Dear colleague,

An accelerator adsorbed on growing copper collects in the hollows and speeds their filling, while depletion of a dilute bath favours the bumps. The five problems below find which undulations decay, first for general parameters and then for a model bath plating over large features.

Conventions. The mean surface advances into the bath at speed V > 0. In the frame moving with it, y points into the bath and the surface lies at y = h(x,t) = a(t) cos kx, with k > 0. The accelerator coverage is θ + b(t) cos kx, where θ > 0 is the stationary coverage of the flat surface. All equations are kept to first order in a and b. A dot denotes a time derivative. "Stable" means that every solution for a and b decays to zero.

PROBLEM 1. Coverage on an undulating surface

The accelerator stays on the surface as the metal grows along its local normal. Exchange with the bath returns a coverage deviation to zero at rate L > 0. Find the equation for b.

Solution. To first order the normal is (−∂h/∂x, 1). During dt a surface point therefore moves sideways by −V (∂h/∂x) dt, and an element of width dx acquires the width

(1 − V ∂²h/∂x² dt) dx.

Its arc length differs from its width only at second order in a. The accelerator on the element is conserved during this motion, so its coverage is multiplied by 1 + V ∂²h/∂x² dt. The sideways transport of the coverage pattern is a product of two first-order quantities and drops out. With ∂²h/∂x² = −k²h and the exchange term added,

ḃ = −Vθk² a − L b.

The growth term −Vθk² a lowers the coverage on a crest (h > 0) and raises it in a hollow.

PROBLEM 2. What depletion does to the growth speed

Copper reaches the surface by diffusion with coefficient D. Its concentration c obeys Laplace's equation and equals c_b on the plane y = δ. At the surface, copper is consumed at the rate r c per area, where r depends on the local coverage and the overpotential is uniform. The growth speed is Ω r c, with Ω the volume of metal per mole. Write β = (dr/dθ)/r > 0 for the relative slope of the rate and ρ = rδ/D, both taken at coverage θ. Find the coefficients in ȧ = g a + v₁ b.

Solution. For the flat surface c = c_s + Gy, with DG = r c_s and V = Ω r c_s. The condition at y = δ gives c_b = c_s(1 + ρ). The depletion fraction φ = 1 − c_s/c_b is therefore ρ/(1 + ρ), or ρ = φ/(1 − φ).

The undulation adds a concentration that satisfies Laplace's equation and vanishes at y = δ:

c₁ = A cos kx · sinh[k(δ − y)]/sinh(kδ).

Its gradient at y = 0 is −(Q/δ) A cos kx, where Q = kδ coth(kδ). The surface balance at first order reads

−D(Q/δ) A = r(A + Ga) + rβc_s b.

Solving for A,

A = −c_s ρ (ρa/δ + βb)/(ρ + Q).

The change in growth speed is ΩD times the added gradient, so ȧ = −ΩD(Q/δ)A. With V = Ω r c_s this becomes

g = (V/δ) ρQ/(ρ + Q),  v₁ = Vβ Q/(ρ + Q).

Both are positive. A protrusion adds speed g times its height because it reaches into richer solution.

The dependence on k enters through Q. With z = kδ,

dQ/dz = (sinh z cosh z − z)/sinh² z > 0,

because sinh z cosh z = ½ sinh 2z > z. Thus Q rises from 1 at k → 0 without bound, and g rises from Vφ/δ towards Vρ/δ, staying below that limit at every finite k.

PROBLEM 3. The stability criterion

Combine the two equations and find when an undulation of wavenumber k is stable.

Solution. Put a and b proportional to exp(st). The two equations become

(s − g) a = v₁ b,  (s + L) b = −Vθk² a.

A nonzero solution requires

s² + (L − g)s + V v₁ θ k² − gL = 0.

The two roots have the sum −(L − g) and the product P = V v₁ θ k² − gL. If the roots are real, both are negative exactly when their sum is negative and their product positive. If they form a complex pair, the product is positive by itself and the real part is −(L − g)/2. In both cases the undulation is stable exactly when

L > g  and  k² > gL/(V v₁ θ).

Here g and v₁ are taken at the wavenumber in question. The first condition requires the coverage to relax faster than depletion amplifies height. The second requires the curvature to be strong enough for the accelerator to outweigh depletion.

PROBLEM 4. The longest stable wavelength

The right side of the second condition contains g and v₁, which both depend on k. Find the cutoff wavelength explicitly, and find how far a choice of L can extend it if all shorter waves are to be stable too.

Solution. The factor Q/(ρ + Q) cancels in the ratio g/v₁ = ρ/(βδ). The second condition is therefore k > k_c, with

k_c² = ρL/(δVβθ),  λ_c = 2π/k_c = 2π √[δVβθ/(ρL)].

The cutoff does not depend on k, although g and v₁ do.

The first condition holds at every k when L ≥ Vρ/δ, since g stays below Vρ/δ. Then the stable undulations are exactly those with wavelength below λ_c. If instead L < Vρ/δ, then g exceeds L at large enough k, and those short waves grow.

Slower relaxation lengthens λ_c, but stability of all shorter waves demands L ≥ Vρ/δ. Inserting the smallest allowed L gives the bound

λ_c ≤ λ_max = 2πδ √(βθ)/ρ.

The growth speed has dropped out. A thinner diffusion layer at fixed r and D leaves δ/ρ = D/r unchanged, so it leaves λ_max unchanged as well.

PROBLEM 5. A dilute copper bath over large features

A model bath plates copper at V = 20 nm/s. Its assumed parameters are:

diffusion layer δ = 50 µm
depletion fraction φ = 0.5
coverage θ = 0.2
relative rate slope β = 2
relaxation rate L = 0.002 s⁻¹

After filling, shallow periodic undulations remain above two feature arrays, with pitches of 60 µm and 150 µm. Decide which of them level out.

Solution. The depletion fraction gives ρ = φ/(1 − φ) = 1. The upper limit of g is

Vρ/δ = 4.00 × 10⁻⁴ s⁻¹,

which is below L. The first condition therefore holds at every wavelength, and the cutoff alone decides:

λ_c = 88.9 µm.

An undulation of a given pitch is a sum of waves whose wavelengths are the pitch divided by 1, 2, 3 and so on.

For the 60 µm pitch, every one of these wavelengths lies below λ_c, so the whole undulation decays. For its longest wave, g = 3.36 × 10⁻⁴ s⁻¹ and (L − g)² < 4P. The roots form a complex pair, and the wave oscillates while its amplitude falls at the rate (L − g)/2 = 8.32 × 10⁻⁴ s⁻¹.

For the 150 µm pitch, the longest wave lies above λ_c and the others lie below it. The longest wave has g = 2.73 × 10⁻⁴ s⁻¹ and v₁ = 27.3 nm/s, which make P negative. Its positive root is

s = ½{−(L − g) + √[(L − g)² − 4P]} = 1.86 × 10⁻⁴ s⁻¹.

The growing solution increases by a factor e while the mean surface advances by V/s = 108 µm. The shorter waves of this array decay, so its profile tends towards a single growing cosine as long as the amplitudes stay within first order.

Lowering L to Vρ/δ, with the other parameters fixed, would move the cutoff to λ_max = 199 µm. This exceeds the larger pitch, so both arrays would then level out. In this model bath the cure for the wide array is slower relaxation of the accelerator coverage, down to Vρ/δ and no further if all shorter waves are to remain stable.

Each curve crosses zero once, at 88.9 µm for L = 0.002 s⁻¹ and at 199 µm for L = Vρ/δ. Plotted is the larger real part of the two roots s against the wavelength 2π/k, with V, δ, φ, θ and β held at the values of the model bath. The lower L turns growth into decay at a wavelength of 150 µm, but it makes the decay at 60 µm much slower.

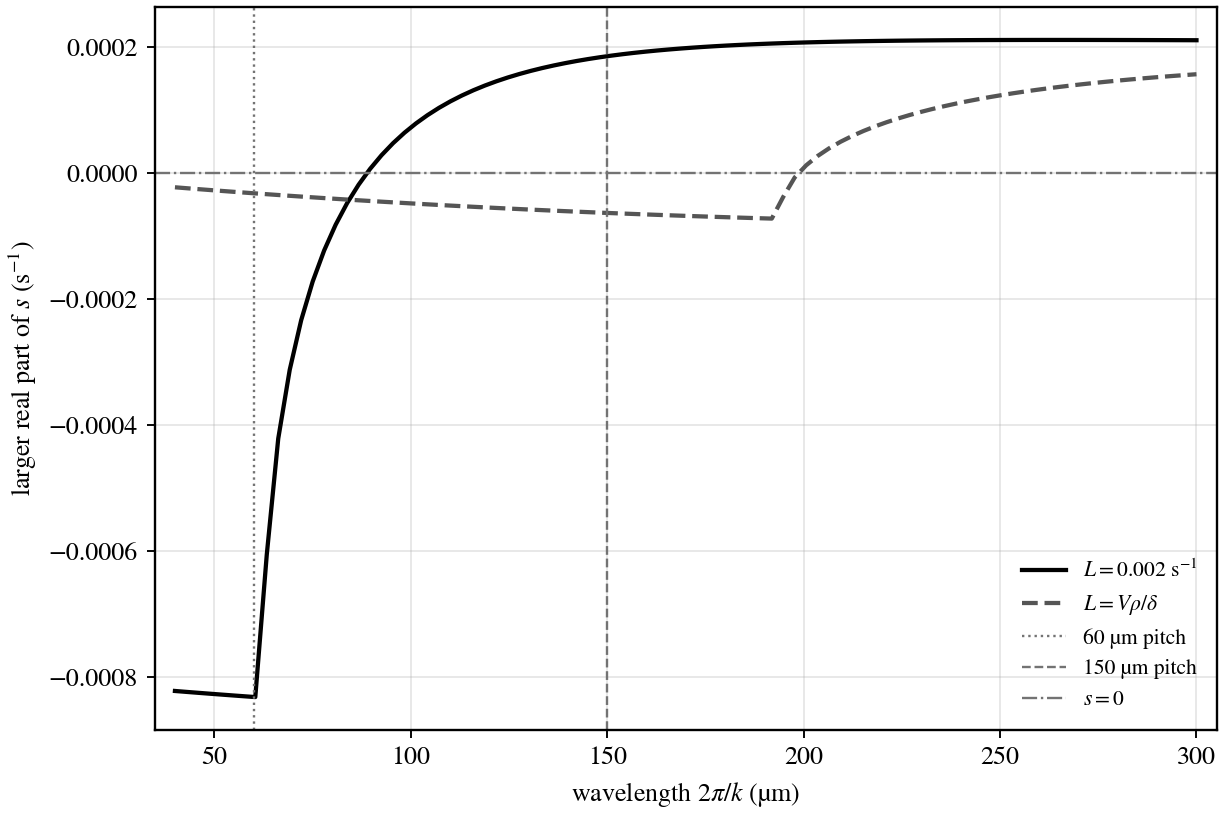

